The authors conclude that, for their one-band tight-binding fcc metal, first-order Methfessel–Paxton smearing (A) fixes the Fermi level $\mu$ uniquely, as Fermi–Dirac (B) does, whereas cold smearing (C) does not. Their evidence is the dotted line, which A and B each cross once and C three times.

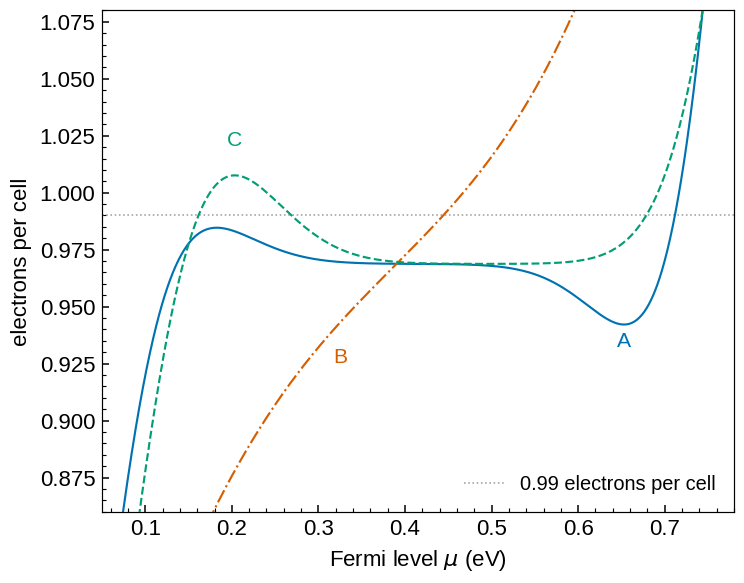

This doesn't follow. Lower the line to 0.975 and A also crosses it three times. The single crossing at 0.99 is a matter of filling: the line happens to pass just above A's left-hand hump.

Nor can the figure show that the ambiguity in C belongs to the metal. A and C share a plateau near 0.969, which is $2\times31/64$: 31 of the 64 points of the $4\times4\times4$ mesh are filled, with two electrons each. The plateau therefore marks a gap between sampled levels (0.06 and 0.80 eV, about six smearing widths of 0.12 eV), where the true band is continuous. The falling stretches beside it may come from this sparse sampling.

I ask for the same curves on successively denser meshes, with the width held at 0.12 eV, until they stop changing. Falling stretches that survive would count against the scheme at this width; if they vanish, the mesh was at fault. Uniqueness should then be tested over a range of fillings, not at one.

A run of the calculation behind this took 0.15 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
